# Phonon reflection at a coarse-grained Cu(001) substrate boundary

## Question

A Cu atom lands on Cu(001) and sends a heat pulse into the substrate. Below the surface, (001) planes of spacing $a$ are resolved one by one. Deeper down, lumped linear finite elements of length $h=4a$ replace them. Consider the longitudinal component of the pulse that travels along [001] with frequency $f=$ 1.5 THz.

Predict the sign and size of the change in the reflected amplitude when one condition at a time is altered:

1. the elements are shortened to $h=2a$;
2. the frequency is halved;
3. the elements are lengthened to $h=6a$;
4. the component is transverse instead of longitudinal, at the same frequency;
5. the pulse energy is doubled with the spectral shape kept;
6. the single frequency is replaced by a flat energy spectrum, and $h$ is then reduced from $4a$ to $2a$.

**Model.** Planes move rigidly, forces are harmonic and couple nearest planes only, and both regions have density $\rho$ and modulus $C$. The spacing is an assumed $a=$ 0.18 nm. With atomic mass $m=$ 63.546 amu and the fcc structure, $\rho=m/(2a^3)$. The moduli are $C_{11}=$ 168.3 GPa for longitudinal and $C_{44}=$ 75.7 GPa for transverse motion (compiled values, Blaschke). All results below belong to this model.

## Solution

### The reflection amplitude

Let $x$ increase into the substrate, let $x=0$ be the shared node, and let the time factor be $e^{-i\omega t}$ with $\omega=2\pi f$. Per unit area, a region of spacing $s$ has node mass $\rho s$ and spring constant $C/s$. Its equation of motion gives

$$\omega=\frac{2c}{s}\sin\frac{ks}{2},\qquad c=\sqrt{C/\rho}.$$

The shared node carries half the mass of each neighbouring cell, $\rho(a+h)/2$. On the atomistic side take $u=e^{ikx}+r\,e^{-ikx}$, and in the mesh $u=(1+r)e^{iqx}$. The force balance at $x=0$ is

$$\frac{C}{a}(u_{-a}-u_0)+\frac{C}{h}(u_h-u_0)+\frac{\rho(a+h)}{2}\,\omega^2u_0=0.$$

By the dispersion relation, the inertial term cancels the parts containing $\cos ka-1$ and $\cos qh-1$. What remains is

$$(1-r)\frac{\sin ka}{a}=(1+r)\frac{\sin qh}{h}.$$

Since $\sin(ks)/s=(\omega/c)\cos(ks/2)$, this becomes

$$r=\frac{g_a-g_h}{g_a+g_h},\qquad g_s=\sqrt{1-\left(\frac{\omega s}{2c}\right)^2}.$$

For $h>a$ and $\omega<2c/h$, $r$ is real and positive for $\omega>0$: the displacement returns without inversion.

For $2c/h<\omega<2c/a$ the mesh has no travelling wave. The solution that decays into it has $qh=\pi+i\kappa$ with $\kappa>0$, so $g_h=-iG$ with $G=\sqrt{(\omega h/2c)^2-1}$. Then

$$r=\frac{g_a+iG}{g_a-iG},\qquad |r|=1,\qquad \arg r=2\arctan\frac{G}{g_a}.$$

At $\omega=2c/h$ itself, $g_h=0$ and $r=1$. Incident and reflected waves have the same frequency and the same group speed, so the reflected energy fraction is $|r|^2$.

### Prediction by reasoning

Put $n=h/a$ and $y=\omega a/(2c)$. Below the mesh cut-off, $r$ falls as $g_h/g_a$ rises, and

$$\left(\frac{g_h}{g_a}\right)^2=\frac{1-n^2y^2}{1-y^2},\qquad
\frac{d}{d(y^2)}\left(\frac{g_h}{g_a}\right)^2=\frac{1-n^2}{(1-y^2)^2}<0 .$$

Hence $r$ increases with frequency and decreases with sound speed. At fixed $y$ it increases with $n$, because $g_h$ falls. To leading order in $y$,

$$r\simeq\frac{(n^2-1)\,y^2}{4}.$$

- **Change 1: decrease.** The factor $n^2-1$ drops from 15 to 3, so the leading-order estimate is one fifth of the original amplitude.
- **Change 2: decrease.** The factor $y^2$ drops to one quarter, and so does the estimate.
- **Change 3: increase.** The cut-off $f_h=c/(\pi h)$ falls to two thirds of its value. If it passes below $f$, reflection becomes total.
- **Change 4: increase.** Since $C_{44}<C_{11}$, the sound speed and the cut-off both fall by the factor $\sqrt{C_{44}/C_{11}}=$ 0.671. Again the position of $f$ relative to the cut-off decides whether reflection is total.
- **Change 5: no change in $r$.** The equations are linear. Every displacement grows by $\sqrt2$, so the reflected energy doubles while its fraction stays fixed.
- **Change 6: decrease when $h$ is reduced.** A shorter element raises the cut-off and admits more of the spectrum. The size follows from the integral below.

### Calculation for one frequency

The longitudinal sound speed is 4310 m/s and the transverse one is 2890 m/s. In the original setting $y=$ 0.197, which gives $r=$ 0.227.

| Case | Mesh cut-off $f_h$ (THz) | $\lvert r\rvert$ | Reflected energy fraction |
|---|---:|---:|---:|
| Original, $h=4a$ | 1.91 | 0.227 | 0.0516 |
| 1. $h=2a$ | 3.81 | 0.0321 | 0.00103 |
| 2. Frequency $f/2$ | 1.91 | 0.0396 | 0.00157 |
| 3. $h=6a$ | 1.27 | 1 | 1 |
| 4. Transverse, $h=4a$ | 1.28 | 1 | 1 |
| 5. Doubled energy | 1.91 | 0.227 | 0.0516 |

In changes 1 and 2 the amplitude falls to 0.141 and 0.174 of its original value. Both reductions are stronger than the leading-order estimates of one fifth and one quarter.

In changes 3 and 4 the frequency lies above the mesh cut-off and below the atomistic band edge, so reflection is total. The amplitude rises by a factor of 4.40. The reflected waves also acquire phases of 65.1 degrees in change 3 and 65.3 degrees in change 4.

The step from partial to total reflection at the mesh cut-off is shown by plotting $|r|$ against frequency for longitudinal waves and three element lengths, with $a=$ 0.18 nm and $C_{11}=$ 168.3 GPa held fixed. Each curve rises ever more steeply up to its cut-off and stays at 1 beyond it. At the marked frequency of 1.5 THz, only the mesh with $h=6a$ has passed its cut-off.

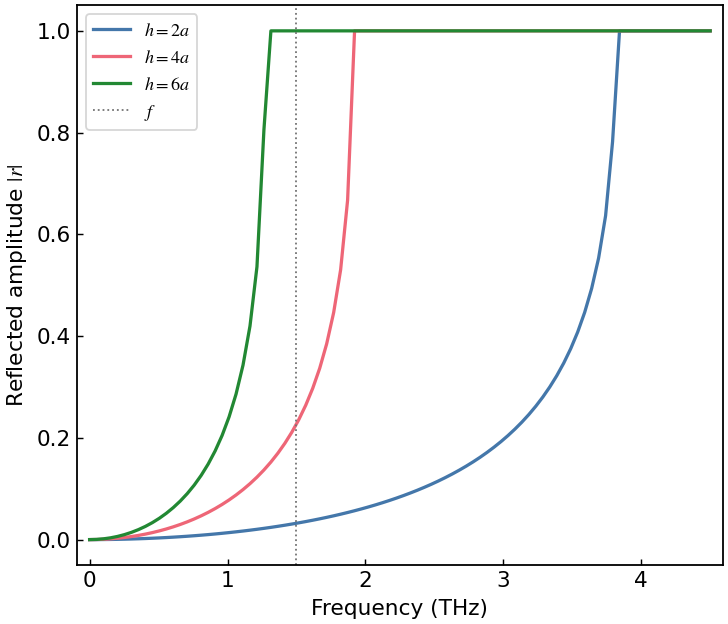

### Calculation for a flat spectrum

For change 6, let the incident longitudinal energy per unit frequency be constant from zero to the atomistic band edge $\omega=2c/a$. The part above the mesh cut-off, a fraction $1-1/n$, is totally reflected. Below the cut-off the transmitted energy fraction is

$$1-r^2=\frac{4g_ag_h}{(g_a+g_h)^2}.$$

With $s=\omega h/(2c)$, the reflected fraction of the whole pulse is therefore

$$\Phi(n)=1-\frac1n\int_0^1
\frac{4\sqrt{1-s^2/n^2}\,\sqrt{1-s^2}}
{\left(\sqrt{1-s^2/n^2}+\sqrt{1-s^2}\right)^2}\,ds .$$

For $h=4a$ this gives $\Phi=$ 0.762, and for $h=2a$ it gives $\Phi=$ 0.520. Halving the element length thus lowers the reflected fraction by 0.242. The transmitted energy grows by a factor of 2.02.

The flat pulse at $h=4a$ is reflected more strongly than the original single-frequency component, because three quarters of its energy lies above the mesh cut-off.

**Answer.** Reflection decreases in changes 1 and 2, becomes total in changes 3 and 4, and keeps its amplitude ratio in change 5. In change 6, shortening the elements reduces the reflected fraction from 0.762 to 0.520.